\textbf{Question.} My binary-collision code implants Si along $\langle110\rangle$ in GaAs. It accepts atoms with impact parameter up to $p=p_0=N^{-1/3}/\sqrt{\pi}$, the amorphous choice for atomic density $N$. Ions on the channel axis find no partners. How large must $p$ be, and how does the failure scale?

\textbf{Answer.} A static lattice needs $p\ge3a/8$, where $a$ is the cubic lattice constant. With $N=8/a^3$, your $p_0=0.282\,a$ is too small.

Take straight paths along $[110]$ in zinc blende (diamond if the species are equal), with independent Gaussian atomic displacements of rms $u$ per coordinate. Ion mass and energy do not enter this selection, leaving the parameters $p/a$ and $u/a$. Set $a=1$.

\paragraph{Geometry at $u=0$.}
Put $x$ along $[1\bar10]$, $y$ along $[001]$ and the origin on the channel axis. Ga and As rows lie at $(0,3/8)$ and $(0,-3/8)$, repeated by translations $(\pm1/\sqrt8,1/2)$. Their areal density is $n=4\sqrt2$, their atomic spacing $d=1/\sqrt2$. The nearest six, $(0,\pm3/8)$ and $(\pm1/\sqrt8,\pm1/8)$, share the distance
\begin{equation}
R=\sqrt{\frac18+\frac1{64}}=\frac38 .
\end{equation}
If these rows repel the Si ion with forces $F_{\rm Ga}$ and $F_{\rm As}$, their resultant along $y$ is $(F_{\rm As}-F_{\rm Ga})/3$, which a search with $p<R$ omits.

The region nearest any row is a triangle with corners at channel centres and sides at distances $s_i=1/8,\sqrt3/8,\sqrt3/8$ from the row. Hence $p\ge R$ suffices for every entry point. For $p\le R$, removing the search disc from the triangle leaves the partnerless fraction
\begin{equation}\label{blind}
f=1-n\pi p^2+n\sum_{s_i<p}\left(p^2\arccos\frac{s_i}{p}-s_i\sqrt{p^2-s_i^2}\right).
\end{equation}

\paragraph{Small $p$.}
Up to $p=1/8$, $f=1-n\pi p^2$. Beyond this crossover neighbouring discs overlap, adding $(8\sqrt2/3)(p-1/8)^{3/2}$ to leading order. At $p=\sqrt3/8$ they isolate one partnerless pocket per channel.

\paragraph{Large $p$.}
At $p=R$, equation \eqref{blind} gives $f=f'=0$, $f''=2n\sum t_i$ and $f'''=-(2n/R)\sum t_i^3$, with $t_i=s_i/\sqrt{R^2-s_i^2}$. For small $\delta=R-p>0$, therefore,
\begin{equation}\label{near}
f=10\,\delta^2+\frac{34}{9}\,\delta^3+O(\delta^4).
\end{equation}
Above $R$, $f=0$. Partners per unit length, averaged over entry points, number $N\pi p^2$, so raising $p_0$ to $R$ multiplies them by $9\pi/16$.

How fast does the failure disappear as the search radius grows? The plot shows the static-lattice fraction $f$ of equation \eqref{blind} against $p/a$, with the small-$p$ law (cut off at zero), which is exact until the discs overlap at $p=1/8$, and expansion \eqref{near}, which takes over near $R$. At $p_0$, 9.10\% of entry points still have no partner, and $f$ reaches zero, quadratically, only at $p=R$.

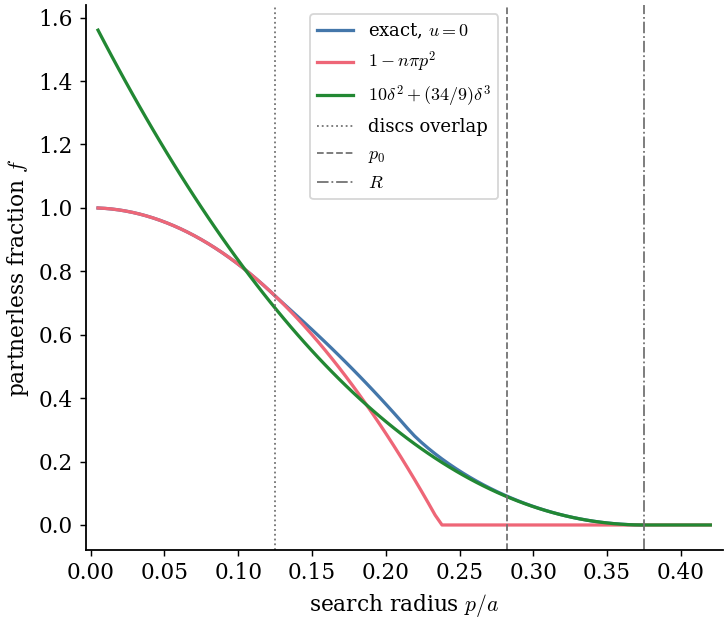

\paragraph{Small $u$.}
An atom of the six rows lies within $p$ of the axis with probability
\begin{equation}\label{prob}
P=\int_0^p\frac{r}{u^2}\,e^{-(r^2+R^2)/2u^2}I_0\!\left(\frac{rR}{u^2}\right)dr ,
\end{equation}
where $I_0$ is the modified Bessel function. These rows supply one partner per mean length $\ell=d/(6P)$. For $u\ll R$, radial and tangential displacements $\xi,\eta$ give $r\simeq R+\xi+\eta^2/(2R)$. Averaging at fixed $z=(p-R)/u$ yields
\begin{equation}
P=\Phi(z)-\frac{u}{2R}\,\Phi'(z)+O(u^2/R^2),
\end{equation}
with $\Phi$ the standard normal distribution function. Vibrations thus begin to fill the pocket at $u\sim\delta$.

\paragraph{Large $u$.}
Expand the mean density of all rows in a Fourier series. The four shortest reciprocal vectors, $2\pi(\pm\sqrt2,\pm1)$, have length $G=2\sqrt3\,\pi$ and structure factor $\cos(3\pi/4)$ per row. Integrating over the search disc gives the partners per unit length on the axis,
\begin{equation}
\nu=N\pi p^2\left[1-4\sqrt2\,\frac{J_1(Gp)}{Gp}\,e^{-G^2u^2/2}+\dots\right],
\end{equation}
with $J_1$ the Bessel function. The crossover to the amorphous rate lies at $u\sim1/G=0.092$.

\paragraph{Numbers.}
For a model GaAs crystal with assumed $a=0.56$ nm and $u=0.01$ nm, $R=0.210$ nm and $p_0=0.158$ nm. With $p_0$, the static lattice leaves 9.10\% of entry points partnerless; expansion \eqref{near} gives 8.93\%. With vibrations, $z=-5.20$, and equation \eqref{prob} gives $\ell=0.78$ mm. Choosing $p=R$ shortens this to $\ell=0.135$ nm.